# Icosahedral indexing by $(N,M)$ and the scaling ambiguity

## Premises and conventions

Let $\tau=(1+\sqrt5)/2$, so that $\tau^2=\tau+1$ and $2+\tau=\sqrt5\,\tau$. Wave vectors include the factor $2\pi$, so a peak at $Q$ belongs to the spacing $d=2\pi/Q$. A vector is called *half-odd* if all six components are odd multiples of $1/2$, and $\mathbf 1$ denotes a unit matrix.

1. Six-dimensional space splits into physical space ($\parallel$) and perpendicular space ($\perp$), each three-dimensional. The scattering density is the section $\mathbf r_\perp=0$ of a periodic function $\rho(\mathbf r_\parallel,\mathbf r_\perp)$.
2. Scattering is kinematic: a peak's intensity is proportional to the squared modulus of a Fourier coefficient of this density.
3. The periods of $\rho$ are $a_6m$, with $m$ a column of six numbers. In the **P** lattice $m$ is any integer vector. In the **F** lattice it is an integer vector with even sum, so the conventional cubic cell has edge $2a_6$. In the **I** lattice it is integer or half-odd. These letters refer to the direct lattice throughout.
4. The point $a_6m$ has the components $\mathbf r_\parallel=a_6Vm/\kappa$ and $\mathbf r_\perp=a_6Um/\kappa$, where $\kappa^2=2(2+\tau)$ and

$$V=\begin{pmatrix}1&\tau&0&-1&\tau&0\\ \tau&0&1&\tau&0&-1\\ 0&1&\tau&0&-1&\tau\end{pmatrix},\qquad U=\begin{pmatrix}\tau&-1&0&-\tau&-1&0\\ -1&0&\tau&-1&0&-\tau\\ 0&\tau&-1&0&-\tau&-1\end{pmatrix}.$$

The columns of $V$ and their negatives are the twelve vertices of a regular icosahedron, so the six axes project onto its fivefold axes.

## Step 1. The six axes are orthonormal

> **Predict.** What must $V^TV+U^TU$ equal if the lattice is hypercubic?

Taking scalar products of the columns and using $\tau^2-1=\tau$ gives

$$V^TV=(2+\tau)\mathbf 1+\tau C,\qquad U^TU=(2+\tau)\mathbf 1-\tau C,\tag{1}$$

with the symmetric matrix

$$C=\begin{pmatrix}0&1&1&1&1&-1\\ 1&0&1&-1&1&1\\ 1&1&0&1&-1&1\\ 1&-1&1&0&-1&-1\\ 1&1&-1&-1&0&-1\\ -1&1&1&-1&-1&0\end{pmatrix}.$$

The two products add to $\kappa^2\mathbf 1$. The square matrix formed by stacking $V/\kappa$ on $U/\kappa$ is therefore orthogonal. Its rows are then orthonormal too, which gives $VV^T=UU^T=\kappa^2\mathbf 1$.

## Step 2. The allowed indices

Write a reciprocal vector as $(2\pi/a_6)\,n$. Its components are

$$\mathbf Q_\parallel=\frac{2\pi}{a_6\kappa}Vn,\qquad \mathbf Q_\perp=\frac{2\pi}{a_6\kappa}Un.\tag{2}$$

Its plane wave has the periods of $\rho$ when $n\cdot m$ is an integer for every lattice vector $m$.

> **Predict.** The F lattice keeps half the nodes of P. Does it have fewer peaks or more?

It has more. Its vectors are generated by sums and differences of two unit vectors, so the condition is that all $n_i\pm n_j$ are integers. For I, the unit vectors force integer $n$, and the vector $s=\tfrac12(1,1,1,1,1,1)$ forces an even sum. The index sets are thus:

- $\Lambda_P$: all integer vectors;
- $\Lambda_F$: all integer vectors and all half-odd vectors;
- $\Lambda_I$: the integer vectors with even sum.

Setting $\mathbf r_\perp=0$ in the Fourier series of $\rho$ leaves the waves $\exp(i\mathbf Q_\parallel\cdot\mathbf r_\parallel)$, so peaks lie at the vectors $\mathbf Q_\parallel$. Their set is called the *module* of the lattice.

Written out,

$$Vn=\big(n_1-n_4+\tau(n_2+n_5),\;\; n_3-n_6+\tau(n_1+n_4),\;\; n_2-n_5+\tau(n_3+n_6)\big)^T.$$

Since $\tau$ is irrational, $Vn=0$ with rational $n$ requires all three differences and all three sums to vanish, and hence $n=0$. At fixed $a_6$, each peak therefore has a unique rational index vector.

## Step 3. Two integers give both lengths

> **Predict.** Use (1) to write $|Vn|^2$ as $N+M\tau$. Which part contains $C$?

Equation (1) gives $|Vn|^2=2n^Tn+\tau\,n^T(\mathbf 1+C)n$. Define

$$N=2\sum_i n_i^2,\qquad M=n^T(\mathbf 1+C)n.\tag{3}$$

By Step 1, $|Vn|^2+|Un|^2=(2+\tau)N$. Subtraction leaves $|Un|^2=(1+\tau)N-M\tau=\tau(N\tau-M)$, and (2) becomes

$$\boxed{Q_\parallel=\frac{2\pi}{a_6}\sqrt{\frac{N+M\tau}{2(2+\tau)}},\qquad Q_\perp=\frac{2\pi}{a_6}\sqrt{\frac{\tau(N\tau-M)}{2(2+\tau)}}}\tag{4}$$

For integer $n$, $N$ is even and $M$ is an integer. For half-odd $n$, each $(2n_i)^2$ is 1 modulo 8, so $N$ is 3 modulo 4. In that case $M=N/2+\sum_{i<j}2C_{ij}n_in_j$ is a sum of sixteen odd multiples of $1/2$, again an integer. Odd $N$ thus marks the *superstructure* peaks, which F has and P lacks.

Both radicands are non-negative, and the irrationality of $\tau$ excludes zero when $n\neq0$. Hence

$$-N/\tau<M<N\tau.$$

## Step 4. Which peaks are strong

Take a model in which each integer node carries a point in physical space times a ball of radius $R$, the *window*, in perpendicular space. The section then contains a point scatterer wherever it meets a window. Give nodes of even sum the strength $f_e>0$ and nodes of odd sum the strength $f_o>0$. For $f_e\neq f_o$ the lattice is F, with two nodes in a primitive cell of volume $2a_6^6$.

> **Predict.** Which of the two lengths in (4) controls the amplitude?

Place the two nodes at $m=0$ and $m=(1,0,0,0,0,0)$. The point in physical space transforms to 1, so the Fourier coefficient is

$$\rho_n=\frac{f_e+f_o\,e^{-2\pi i n_1}}{2a_6^6}\;\frac{4\pi R^3}{3}\;\Phi(x),\qquad x=Q_\perp R.$$

Here $\Phi$ is the average of $\exp(-i\mathbf Q_\perp\cdot\mathbf r_\perp)$ over the ball. Slicing the ball into discs normal to $\mathbf Q_\perp$ at heights $tR$ gives

$$\Phi(x)=\frac34\int_{-1}^{1}(1-t^2)\cos(xt)\,dt=\frac{3(\sin x-x\cos x)}{x^3}.$$

The phase factor is $+1$ for integer $n$ and $-1$ for half-odd $n$. With the contrast $\eta=(f_e-f_o)/(f_e+f_o)$, the intensity relative to the peak $n=0$ is

$$J=\Phi^2\quad(N\text{ even}),\qquad J=\eta^2\Phi^2\quad(N\text{ odd}).\tag{5}$$

Inserting $\cos(xt)\ge1-x^2t^2/2$ in the integral gives $\Phi\ge1-x^2/10$, while the closed form gives $|\Phi|\le3(1+x)/x^3$. Thus $\Phi$ approaches 1 at small $x$ and tends to zero at large $x$. By (4), $x^2$ is proportional to $N\tau-M$. **Within each class, the strong peaks are those with $M$ just below $N\tau$.**

## Step 5. Scaling by $\tau$

> **Predict.** If a change of indices stretches $\mathbf Q_\parallel$ by $\tau$, what does it do to $\mathbf Q_\perp$?

Multiply the two equations (1) from the left by $V$ and $U$ respectively, and use $VV^T=UU^T=\kappa^2\mathbf 1$. With $2+\tau=\sqrt5\,\tau$, the results are $VC=\sqrt5\,V$ and $UC=-\sqrt5\,U$. Because the stacked matrix is invertible, $C^2=5\cdot\mathbf 1$. The matrix $S=(\mathbf 1+C)/2$ therefore satisfies

$$VS=\tau V,\qquad US=-U/\tau,\qquad S^2=S+\mathbf 1.\tag{6}$$

The map $n\to Sn$ stretches $\mathbf Q_\parallel$ by $\tau$, and it reverses $\mathbf Q_\perp$ and shrinks it by $\tau$.

Definition (3) reads $N=2n^Tn$ and $M=2n^TSn$. Since $S$ is symmetric and $S^3=2S+\mathbf 1$, the new labels are $2n^TS^2n=N+M$ and $2n^TS^3n=N+2M$:

$$\boxed{(N,M)\to(N+M,\;N+2M)}\tag{7}$$

Each application divides $N\tau-M$ by $\tau^2$. Three applications give $(5N+8M,\;8N+13M)$.

## Step 6. Which modules are invariant

By the uniqueness in Step 2, $\tau^k\mathbf Q_\parallel$ belongs to a module if and only if $S^kn$ belongs to its index set.

> **Predict.** Every entry of $S$ is $\pm\tfrac12$. When is $Sn$ an integer vector?

For integer $n$, each component of $2Sn$ has the parity of $\sum_i n_i$. Thus $Sn$ is integer for an even sum and half-odd for an odd sum. Adding up the columns and the rows of $S$ also gives

$$\sum_i(Sn)_i=2(n_1+n_2+n_3),\qquad Ss=(1,1,1,0,0,0)^T.$$

**I module.** An integer vector with even sum goes to an integer vector, whose sum is even by the first identity. Hence $S$ maps $\Lambda_I$ into itself.

**F module.** Integer vectors go to integer or half-odd vectors. A half-odd vector is an integer vector plus $s$, and $Ss$ is integer. Hence $S$ maps $\Lambda_F$ into itself.

Both sets are closed under subtraction, and $S^{-1}=S-\mathbf 1$ by (6), so both maps are onto.

**P module.** For an odd sum, both $Sn$ and $S^2n=Sn+n$ are half-odd and leave $\Lambda_P$. However, $S^3=C+2\cdot\mathbf 1$ is an integer matrix with the integer inverse $C-2\cdot\mathbf 1$. Any power of $S$ is a power of $S^3$ times $\mathbf 1$, $S$ or $S^2$.

**The F and I modules are invariant under $\tau^k$ for every integer $k$. The P module is invariant if and only if $k$ is a multiple of 3.**

## Step 7. The ambiguity of $a_6$

For any such $k$, replace

$$a_6\to\tau^ka_6,\qquad n\to S^kn.$$

By (2) and (6), every $\mathbf Q_\parallel$ is unchanged, while $\mathbf Q_\perp$ is divided by $(-\tau^2)^k$. The same peak positions are indexed by the same index set with a different lattice constant.

> **Predict.** Can intensities decide between the two descriptions?

They cannot. Stretch perpendicular space, windows included, by $(-\tau^2)^k$. By (6), the node $a_6m$ moves to $\tau^ka_6S^{-k}m$. The coordinate sets of premise 3 are the index sets of Step 2 with F and I interchanged, so Step 6 applies to them. The stretched lattice is therefore of the same type, with constant $\tau^ka_6$. The section $\mathbf r_\perp=0$ has not moved, so the physical density and all intensities are the same.

Under premises 1 to 4, diffraction thus leaves $a_6$ undetermined by powers of $\tau$ for F and I, and by powers of $\tau^3$ for P. In the model of Step 4, one may add the convention that the peaks proportional to $f_e+f_o$ carry the integer indices. This requires $S^k$ to preserve $\Lambda_P$ and reduces the freedom to powers of $\tau^3$.

## Numerical illustration: a fivefold row in i-Al-Cu-Fe

Take as given an F lattice with $a_6$ = 0.632 nm for icosahedral Al-Cu-Fe. For the intensities, use the model of Step 4 with an assumed radius $R$ = 0.6 nm and an assumed contrast $\eta$ = 0.2. The values of $J$ are therefore the model's and not the alloy's.

Start from $n=(1,0,0,0,0,0)$ and apply $S$ four times.

> **Predict.** Which of the five peaks are superstructure peaks, and which peak is strongest?

Equations (4), (5) and (7) give:

| $n$ | $(N,M)$ | $N\tau-M$ | $Q_\parallel$ (nm⁻¹) | $Q_\perp$ (nm⁻¹) | $J$ |
|---|---|---|---|---|---|
| $(1,0,0,0,0,0)$ | $(2,1)$ | 2.24 | 7.03 | 7.03 | 0.00201 |
| $\tfrac12(1,1,1,1,1,-1)$ | $(3,4)$ | 0.854 | 11.4 | 4.34 | 0.00869 |
| $\tfrac12(3,1,1,1,1,-1)$ | $(7,11)$ | 0.326 | 18.4 | 2.69 | 0.0233 |
| $(2,1,1,1,1,-1)$ | $(18,29)$ | 0.125 | 29.8 | 1.66 | 0.818 |
| $\tfrac12(7,3,3,3,3,-3)$ | $(47,76)$ | 0.0476 | 48.2 | 1.03 | 0.0371 |

The three rows with odd $N$ are superstructure peaks. The strongest of the five is $(18,29)$, with $d$ = 0.211 nm. The peak $(47,76)$ has a larger $\Phi$ but carries the factor $\eta^2$. For $\eta=0$ the superstructure peaks vanish, and the remaining two differ in $Q_\parallel$ by $\tau^3$ = 4.24, the scaling factor of the P module.

$Q_\perp$ varies along the horizontal axis of the figure, which shows the two branches of (5) for $R$ = 0.6 nm and $\eta$ = 0.2, together with the five peaks of the table. Each application of $S$ divides $Q_\perp$ by $\tau$ and moves one peak to the left, toward $\Phi=1$. The superstructure branch is lower by the factor $\eta^2$ = 0.040, so $(47,76)$ stays weaker than $(18,29)$ although its $Q_\perp$ is smaller.

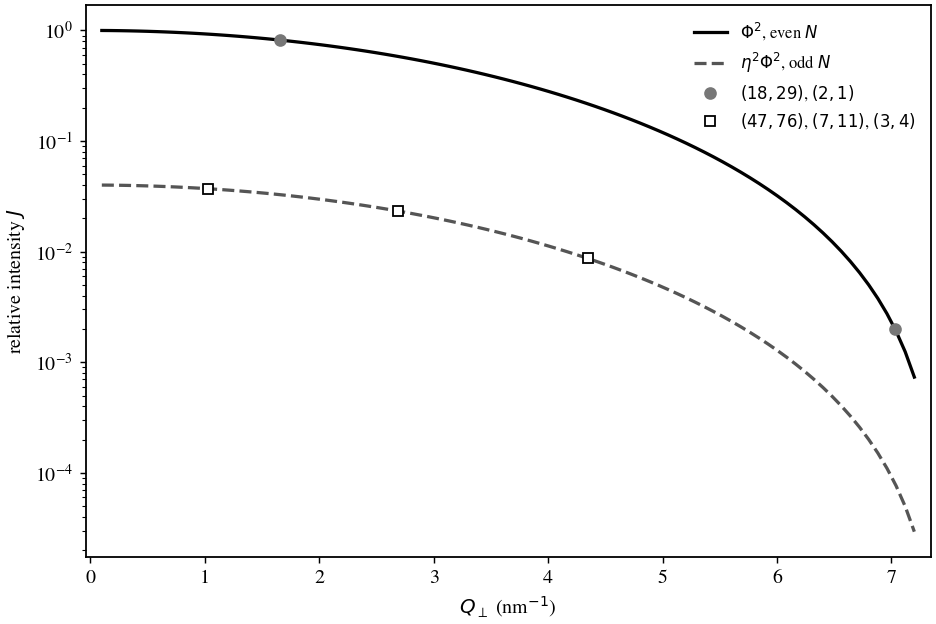

Now re-index with the lattice constant $\tau a_6$ = 1.02 nm. The superstructure peak $(7,11)$ becomes $(18,29)$, and (4) returns $Q_\parallel$ = 18.4 nm⁻¹, its former position. Its $Q_\perp$ falls to 1.03 nm⁻¹, while the window radius grows to $\tau^2R$ = 1.57 nm. The product $Q_\perp R$ is 1.61 in both descriptions, so the peak has new indices but the same position and the same window factor.